# Remanence of a March–Dollase fibre texture

A fully poled film of uniaxial ferroelectric grains, with polar axes distributed about the film normal according to the March–Dollase density of parameter $r$, has the remanent polarisation

$$P_r=\frac{P_s}{1+r^{3/2}},$$

where $P_s$ is the spontaneous polarisation of a grain. The formula holds for every $r>0$ under premises P1 to P5.

## Premises and conventions

Units are SI and the fields are electrostatic. The film occupies $0<z<d$, with $z$ along its normal. Angle brackets denote an average over the film volume.

**P1. Capacitor.** The film lies in direct contact with two planar, perfectly conducting electrodes and contains no free charge. It is laterally periodic, and one cell contains so many grains that their orientations are described by a continuous density. The voltage is $V=\phi(0)-\phi(d)$, where $\phi$ is the potential. The mean free charge per unit area on the electrode at $z=0$ is $\sigma$.

**P2. Grains.** Every grain is ferroelectric and has a single polar axis, along a unit vector $\mathbf n$. Its spontaneous polarisation is $\mathbf P=\pm P_s\mathbf n$, with the same $P_s$ in all grains. Switching is by 180°: it changes the sign and leaves the axis and the magnitude unchanged.

**P3. Dielectric response.** The displacement field is $\mathbf D=\varepsilon_0\varepsilon_b\mathbf E+\mathbf P$. The background permittivity $\varepsilon_b$ is a scalar with the same value throughout the film.

**P4. Texture.** Let $\theta$ be the angle between $\mathbf n$ and the film normal. The volume fraction of grains with $\mathbf n$ in the solid angle $d\Omega$ is $p(\theta)\,d\Omega/4\pi$, where

$$p(\theta)=\left(r^2\cos^2\theta+\frac{\sin^2\theta}{r}\right)^{-3/2},\qquad r>0. \tag{1}$$

The density is independent of the azimuth, which defines a fibre texture. The parameter $r$ refers to the polar axis itself, and grains are weighted by volume. A random texture has $p=1$ and corresponds to $r=1$.

**P5. Complete poling.** A positive poling voltage leaves each grain in the state with $P_z\ge0$, and a negative one leaves it in the state with $P_z\le0$. The grains keep these states when the voltage returns to zero.

Let $\sigma_+$ and $\sigma_-$ be the electrode charges per unit area at $V=0$ after positive and negative poling. The remanence is defined as half their difference, and $m$ denotes its reduced value:

$$P_r=\frac{\sigma_+-\sigma_-}{2},\qquad m=\frac{P_r}{P_s}. \tag{2}$$

## Step 1. From electrode charge to a volume average

With no free charge in the film, Gauss's law reads $\nabla\cdot\mathbf D=0$. Integrate it over the part of one lateral cell between two heights. The fluxes through opposite side faces cancel by periodicity, so the lateral mean of $D_z$ is the same at every height and equals $\langle D_z\rangle$. At the lower electrode the boundary condition for a conductor sets this mean equal to $\sigma$. Hence $\sigma=\langle D_z\rangle$.

Each electrode is an equipotential, so $\int_0^d E_z\,dz=V$ along every line normal to the film. Averaging over these lines gives $\langle E_z\rangle=V/d$. Since $\varepsilon_b$ is a uniform scalar, it can be taken outside the average of the relation in P3:

$$\sigma=\varepsilon_0\varepsilon_b\frac{V}{d}+\langle P_z\rangle. \tag{3}$$

At $V=0$ the electrode charge per unit area is therefore $\langle P_z\rangle$. Bound charges at grain boundaries may produce local fields, but the normal component of these fields averages to zero and drops out of Eq. (3).

By P2 a grain has $P_z=\pm P_s\cos\theta$. By P5 positive poling selects $P_z=P_s|\cos\theta|$ and negative poling selects $P_z=-P_s|\cos\theta|$. Thus $\sigma_\pm=\pm P_s\langle|\cos\theta|\rangle$, and Eq. (2) becomes

$$m=\langle|\cos\theta|\rangle. \tag{4}$$

The thickness and the permittivity have cancelled, and the remanence is reduced to an orientation average.

## Step 2. Reduction to one variable

The azimuthal integral in $d\Omega=\sin\theta\,d\theta\,d\varphi$ gives a factor $2\pi$. Equation (1) satisfies $p(\pi-\theta)=p(\theta)$, in agreement with $\mathbf n$ and $-\mathbf n$ describing the same axis. The two hemispheres therefore contribute equally to Eq. (4), which gives a further factor 2. These factors cancel the $4\pi$ of P4:

$$m=\int_0^{\pi/2}\cos\theta\;p(\theta)\sin\theta\,d\theta. \tag{5}$$

From here on $\theta$ is the tilt of the axis, between $0$ and $\pi/2$. Introduce

$$u=\cos\theta,\qquad s=r^{3/2},\qquad Q(u)=\sqrt{1+(s^2-1)u^2}. \tag{6}$$

The radicand equals $(1-u^2)+s^2u^2$ and is positive on $0\le u\le1$. The end values are $Q(0)=1$ and $Q(1)=s$. The bracket in Eq. (1) becomes

$$r^2u^2+\frac{1-u^2}{r}=\frac{1+(r^3-1)u^2}{r}=\frac{Q^2}{r}.$$

Raising this to the power $-3/2$ gives the density $w$ of the variable $u$, and with it the integral to be done:

$$w(u)=\frac{s}{Q^3},\qquad m=\int_0^1u\,w(u)\,du. \tag{7}$$

## Step 3. Normalisation

For Eq. (7) to be an average, $w$ must integrate to one. Differentiating $Q^2$ gives $dQ/du=(s^2-1)u/Q$. It follows that

$$\frac{d}{du}\frac{u}{Q}=\frac1Q-\frac{(s^2-1)u^2}{Q^3}=\frac{Q^2-(Q^2-1)}{Q^3}=\frac1{Q^3}.$$

The volume fraction of grains whose direction cosine lies below $u$ is then

$$F(u)=\int_0^u w(u')\,du'=\frac{s\,u}{Q(u)}. \tag{8}$$

At the upper limit $F(1)=s/s=1$. The density (1) is thus normalised for every $r>0$ and needs no prefactor.

## Step 4. The first moment

Define the contribution to $m$ from grains with direction cosine below $u$:

$$G(u)=\int_0^u u'\,w(u')\,du'.$$

For $s\ne1$, change the variable to $Q$ by means of $u\,du=Q\,dQ/(s^2-1)$:

$$G(u)=\frac{s}{s^2-1}\int_1^{Q(u)}\frac{dQ'}{Q'^2}=\frac{s}{s^2-1}\,\frac{Q-1}{Q}.$$

Equation (6) gives $Q-1=(Q^2-1)/(Q+1)=(s^2-1)u^2/(Q+1)$. The factor $s^2-1$ cancels, leaving

$$G(u)=\frac{s\,u^2}{Q\,(1+Q)}. \tag{9}$$

For $s=1$ the density is $w=1$, and direct integration gives $G=u^2/2$. Equation (9) takes this same value because then $Q=1$, so it holds for all $s>0$.

The reduced remanence is $m=G(1)$. With $Q(1)=s$, Eq. (9) gives $G(1)=s/[s(1+s)]=1/(1+s)$. Restoring $r$,

$$\boxed{\frac{P_r}{P_s}=\frac{1}{1+r^{3/2}}} \tag{10}$$

## Step 5. Geometric meaning and a second evaluation

The function $F$ rises monotonically from 0 to 1, and $dF=w\,du$. The variable $v=F(u)$ is therefore distributed uniformly between 0 and 1, like the direction cosine in a random texture. Squaring Eq. (8) gives $v^2[1+(s^2-1)u^2]=s^2u^2$, whose non-negative solution is

$$u=\frac{v}{\sqrt{s^2+(1-s^2)v^2}}. \tag{11}$$

From this, $(1-u^2)/u^2=s^2(1-v^2)/v^2$. Writing $v=\cos\theta_0$ turns the relation into

$$\tan\theta=r^{3/2}\tan\theta_0. \tag{12}$$

The March–Dollase texture is thus obtained from a random one by multiplying the tangent of every tilt by $r^{3/2}$. The axes move towards the normal for $r<1$ and towards the film plane for $r>1$. Half of the volume has $v>1/2$, that is $\tan\theta_0<\sqrt3$, so the median tilt obeys

$$\tan\theta_{\rm med}=\sqrt3\,r^{3/2}. \tag{13}$$

Averaging Eq. (11) over the uniform variable $v$ evaluates the remanence a second time. For $s\ne1$,

$$m=\int_0^1u\,dv=\left[\frac{\sqrt{s^2+(1-s^2)v^2}}{1-s^2}\right]_0^1=\frac{1-s}{1-s^2}=\frac1{1+s},$$

in agreement with Eq. (10).

## Consequences

**Limits.** A random texture gives $m=1/2$. As $r\to0$, Eq. (12) aligns the axes with the normal and $m\to1$. As $r\to\infty$, the axes fall into the film plane and $m\to0$. At fixed $P_s$, tilting the axes towards the normal ($r<1$) therefore raises the remanence by less than a factor 2 over that of a random film.

**Sensitivity.** Differentiating the logarithm of Eq. (10) gives

$$\frac{d\ln m}{d\ln r}=-\frac32\,\frac{s}{1+s}=-\frac32\,(1-m). \tag{14}$$

The derivative is negative for every $r>0$. Each $m$ between 0 and 1 therefore belongs to one value of the texture parameter, $r=(1/m-1)^{2/3}$.

**Non-polar grains.** Relax P2 so that a volume fraction $f$ is ferroelectric, with the texture (1), while the remainder has $\mathbf P=0$ and the same $\varepsilon_b$. Equation (3) is unchanged, and the remainder adds nothing to $\langle P_z\rangle$. Then $P_r=fP_s/(1+r^{3/2})$. A value of $P_r$ fixes this combination and does not determine $f$, $P_s$ and $r$ separately.

## Poling at finite amplitude

Replace P5 by a threshold rule, taken as a further model premise. During a pulse each grain responds to the mean field, of magnitude $E_p=|V|/d$ and directed along the normal. It reverses when the component of this field opposing its polarisation reaches a threshold $E_0$, common to all grains, and otherwise keeps its state.

The component along the polar axis has magnitude $E_pu$. For $E_p\ge E_0$, pulses of alternating sign therefore switch the grains with $u\ge u_c$, where $u_c=E_0/E_p$. The other grains occupy the volume fraction $F(u_c)$. They contribute equally to $\sigma_+$ and $\sigma_-$ and cancel in Eq. (2), whatever their initial state. The reduced remanence becomes

$$m_c=\int_{u_c}^1u\,w(u)\,du=\frac1{1+s}-\frac{s\,u_c^2}{Q(u_c)\,[1+Q(u_c)]}. \tag{15}$$

It vanishes at $E_p=E_0$. As $u_c\to0$, $Q(u_c)\to1$ and the subtracted term approaches $s\,u_c^2/2$. Under this rule Eq. (10) is the large-field limit, approached with a deficit proportional to $E_p^{-2}$.

The step from complete poling, Eq. (10), to the threshold rule, Eq. (15), is shown in the plot of the reduced remanence against $r$, with $E_p/E_0$ held at 4, 2 and 1.25. The fully poled curve falls from near 1 towards 0 and passes through $1/2$ at the random texture, $r=1$, and a weaker pulse gives a lower curve. The relative loss is small for $r\ll1$, where most axes lie close to the normal and switch, and it grows with $r$ as more axes tilt beyond the threshold.

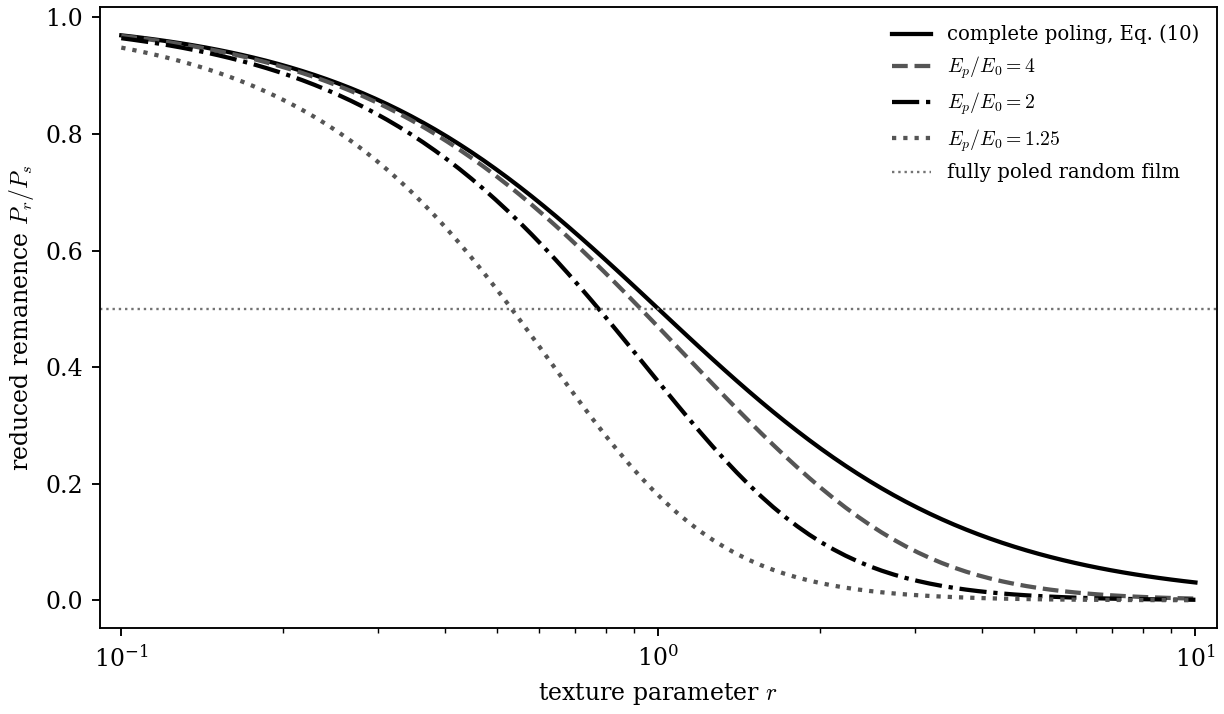

## Numerical illustration: a model Hf₀.₅Zr₀.₅O₂ film

Take a model film standing for moderately textured Hf₀.₅Zr₀.₅O₂. It obeys P1 to P5, with $r$ = 0.6 and an assumed spontaneous polarisation $P_s$ = 0.5 C/m². The values below belong to this model and are not measured properties of the material.

| Quantity | Formula | Value |
|---|---|---|
| Tangent scale factor | $s=r^{3/2}$ | 0.465 |
| Density along the normal, relative to random | $p(0)=r^{-3}$ | 4.63 |
| Median tilt | Eq. (13) | 38.8° |
| Reduced remanence $m$ | Eq. (10) | 0.683 |
| Remanence $P_r$ | $mP_s$ | 0.341 C/m² |
| Charge difference $\sigma_+-\sigma_-$ | $2P_r$ | 0.683 C/m² |
| Sensitivity $d\ln m/d\ln r$ | Eq. (14) | −0.476 |

If the same film is poled under the threshold rule with $E_p/E_0$ = 2, a fraction 25.9 % of its volume does not switch. Equation (15) gives $m_c$ = 0.614, which is 10.0 % below the fully poled value. The relative loss of remanence is smaller than the unswitched volume fraction, because the unswitched grains are those with the smallest projections on the normal.

A fully poled random film with the same $P_s$ has a remanence of 0.250 C/m². The texture with $r$ = 0.6 raises this by 36.5 %, to $P_r$ = 0.341 C/m², or 68.3 % of the spontaneous polarisation.